Diffraction from a Penrose layer: a wrong attempt and its repair

The attempt below is wrong, and so are its intensities and its count of peaks. Answer each question marked "Predict" before reading on.

The model

A Penrose rhombus tiling of edge a serves as a model of one quasiperiodic layer of decagonal Al–Ni–Co. Each vertex carries the same motionless atom, with Z electrons in a Gaussian cloud of standard deviation σ along each axis. Its X-ray form factor is f(q) = Z exp(−σ²q²/2). We assume a = 2.5 Å and σ = 0.3 Å, so all numbers belong to the model. Scattering is kinematic, with the scattering vector in the layer. F is the amplitude per unit area, and I = |F/F(0)|².

Let τ = (1 + √5)/2 and eⱼ = (cos(2πj/5), sin(2πj/5)). Five integers c₀, …, c₄ define a position r = aΣcⱼeⱼ and an internal coordinate x = aΣcⱼe₂ⱼ. The point r is a vertex when p = Σcⱼ is 1, 2, 3 or 4 and x lies in the window, or atomic surface, Wₚ. The four windows are P, −τP, τP and −P, where P is the pentagon with corners aeⱼ. A common shift that keeps points off their edges multiplies F by a phase and is not written.

For fixed p, the points (r, x) form a shifted four-dimensional lattice with basis a(eⱼ − e₀, e₂ⱼ − e₀), j = 1, …, 4, and cell volume V₄ = (25√5/4)a⁴. Integers hⱼ label its reciprocal vectors Q = (Q∥, Q⊥):

Q∥ = (4π/(5a)) Σhⱼeⱼ,  Q⊥ = (4π/(5a)) Σhⱼe₂ⱼ.

Since eⱼ·eₖ + e₂ⱼ·e₂ₖ = (5δⱼₖ − 1)/2,

exp(iQ∥·r) = exp(−ipθ) exp(−iQ⊥·x), with θ = (2π/5)Σhⱼ.  (1)

We follow the row of peaks h = (m, n, 0, 0, n). Both vectors then lie along e₀, with components given by

v = aQ∥ = (4π/5)(m + n/τ),  u = aQ⊥ = (4π/5)(m − nτ).

We count the peaks with 0 < v ≤ 16π/5 whose intensity exceeds a threshold ε.

The wrong attempt

Line A. Windows of total area S give the vertex density ρ = S/V₄.

Line B. Their shapes and phases give the geometric factor

G = (1/S) Σₚ exp(−ipθ) ∫ exp(−iQ⊥·x) d²x,  (2)

with each integral taken over Wₚ.

Line C. As in a periodic crystal, the atom contributes its form factor at the reciprocal vector: F_wrong = ρ f(|Q|) G, where |Q|² = Q∥² + Q⊥².

Line D. Hence I_wrong = exp[−σ²(Q∥² + Q⊥²)] |G|².

The wrong answers are I_wrong = 3.78 × 10⁻⁶ for the peak (m, n) = (1, 4), and 16 peaks above ε = 1 × 10⁻⁶. Because |G| ≤ 1, a peak above threshold would need Q⊥² < ln(1/ε)/σ². The row has four peaks for each n, so its count would grow no faster than √(ln(1/ε)).

The symptom

Predict: does the forward amplitude expose the mistake?

It does not. At Q = 0 we have G = 1 and F_wrong = Zρ, the number of electrons per unit area.

Predict: multiply every internal coordinate and every window by λ. What happens to the atoms, and what happens to I_wrong?

The same points pass the window test, so no atom moves. S and V₄ both gain a factor λ², and Q⊥ becomes Q⊥/λ, which leaves ρ and G unchanged. Yet the factor exp(−σ²Q⊥²) in line D becomes exp(−σ²Q⊥²/λ²). With λ = 2, the (1, 4) intensity rises to 2.92 × 10⁻⁵, a factor of 7.71. One arrangement of atoms has been given two diffraction patterns.

The faulty line

Predict: which line compares an internal length with a physical one?

Line C does. The form factor transforms an electron cloud that extends in physical space. Evaluating it at |Q| adds the factor exp(−σ²Q⊥²/2), which is the transform of a Gaussian blur of each window in internal space. That blur gives partial occupation to sites that should be full or empty.

The mended derivation

The electron density is a sum of identical clouds centred on the vertices. Its transform at the scattering vector Q∥ is therefore f(|Q∥|) Σ exp(iQ∥·r). The form factor is fixed before any internal coordinate appears.

Predict: how does the sum over vertices become an integral over windows?

Use (1) on each term. The lattice projects densely into internal space, so by Weyl's equidistribution theorem the x values of an infinite tiling fill each window uniformly. There are 1/V₄ points per unit physical area and unit internal area. Thus

F = (1/V₄) f(|Q∥|) Σₚ exp(−ipθ) ∫ exp(−iQ⊥·x) d²x = ρ f(|Q∥|) G,

I = exp(−σ²Q∥²) |G|².  (3)

This is independent of λ. Counting the points in the same way confirms line A. P has area Aa², with A = (5/2) sin 72°, so

ρ = 2(1 + τ²)Aa²/V₄ = 0.197 Å⁻².

To evaluate G on the row, let a·w(ξ) be the height of P at abscissa aξ. The function w jumps from zero to β = 2 sin 36° at ξ = −τ/2. It rises with slope s₁ = 2 tan 18° until ξ = 1/(2τ), then falls with slope s₂ = −2 cot 36° to zero at ξ = 1.

Predict: which feature of w controls its transform at large u?

The jump does. Integration by parts gives

T(u) = ∫ w(ξ) exp(−iuξ) dξ
= β exp(iuτ/2)/(iu) + s₁[exp(−iu/(2τ)) − exp(iuτ/2)]/u² + s₂[exp(−iu) − exp(−iu/(2τ))]/u².

Windows 4 and 2 contribute the complex conjugates of windows 1 and 3, so

G = Re[exp(−iθ) T(u) + τ² exp(−3iθ) T(τu)]/[(1 + τ²)A].

The corners ae₂ⱼ of W₁ and τae₂ⱼ of W₃ are the internal coordinates of lattice points at r = aeⱼ and r = −aeⱼ/τ. Equation (1) therefore turns each corner phase into a function of v:

G = [βB(v)/u + (D(v) + D(v/τ))/u²]/[(1 + τ²)A],  (4)

B(v) = sin(v/(2τ)) − τ sin(v/(2τ²)),

D(v) = s₁[cos(τv/2) − cos(v/(2τ))] + s₂[cos v − cos(τv/2)].

Predict: how does the count N grow as ε falls?

At large |u|, equations (3) and (4) give I ≈ g(v)²/u², where

g(v) = β|B(v)| exp(−σ²v²/(2a²))/[(1 + τ²)A].

Peaks exceed the threshold for |u| < g(v)/√ε. The points (v, u) form a lattice of cell area √5(4π/5)². Dividing the area of the allowed region by this cell area gives, as ε → 0,

N ≈ 2∫g(v) dv/[√5(4π/5)²√ε] = 0.0612/√ε,  (5)

with the integral running from 0 to 16π/5. The count follows a power law.

Predict: what replaces this exponent if the window is a ball of radius R in a three-dimensional internal space?

Its normalised transform is 3(sin y − y cos y)/y³, with y = |Q⊥|R. The intensity envelope falls as |Q⊥|⁻⁴ and reaches ε at a radius proportional to ε^(−1/4). For a bounded region of Q∥, the number of reciprocal points within that radius grows as ε^(−3/4). A ball in d dimensions has a transform proportional to the Bessel function of order d/2 divided by y^(d/2). Its intensity envelope is y^(−(d+1)), which gives ε^(−d/(d+1)). Our row, with one internal coordinate, has the exponent of d = 1.

The size of the error

Dividing line D by (3) gives

I_wrong/I = exp(−σ²Q⊥²).

Predict: does Q∥ tell you how badly a peak is affected?

It does not, because the ratio is set by Q⊥. Equations (3) and (4) give these values:

(m, n) | Q∥ (Å⁻¹) | Q⊥ (Å⁻¹) | I | I_wrong/I
(2, 1) | 2.63 | 0.384 | 0.0782 | 0.987
(2, 2) | 3.25 | −1.24 | 0.00163 | 0.870
(1, 4) | 3.49 | −5.50 | 5.76 × 10⁻⁵ | 0.0656
(0, 6) | 3.73 | −9.76 | 1.74 × 10⁻⁵ | 1.89 × 10⁻⁴

The slip takes 1.3 % from the (2, 1) peak, but makes the (1, 4) peak too weak by a factor of 15.2.

Bounding each sine and cosine in (4) by 1 shows that no peak with |n| > 70 exceeds ε = 1 × 10⁻⁶, so the peaks can be counted one by one. Above ε = 1 × 10⁻⁴ the row has 7 peaks, and the wrong formula gives 6. Above ε = 1 × 10⁻⁶ it has 62, against the asymptotic estimate of 61 from (5). The wrong formula keeps 16 of them, fewer than half.

As |Q⊥| grows, the correct and wrong intensities separate, as the plot shows for the peaks of the row with |n| ≤ 4, at a = 2.5 Å and σ = 0.3 Å. The curves are the large-|u| form ḡ²/u², where ḡ is the mean of g(v) over the row, and the same form multiplied by exp(−σ²Q⊥²); individual peaks scatter widely about them because each has its own v. The correct trend falls only as a power, while the spurious Gaussian drives the wrong one below ε = 1 × 10⁻⁶ much sooner.

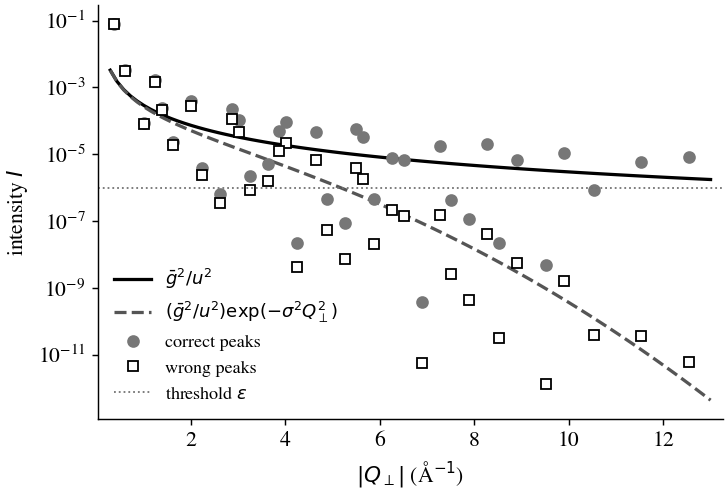

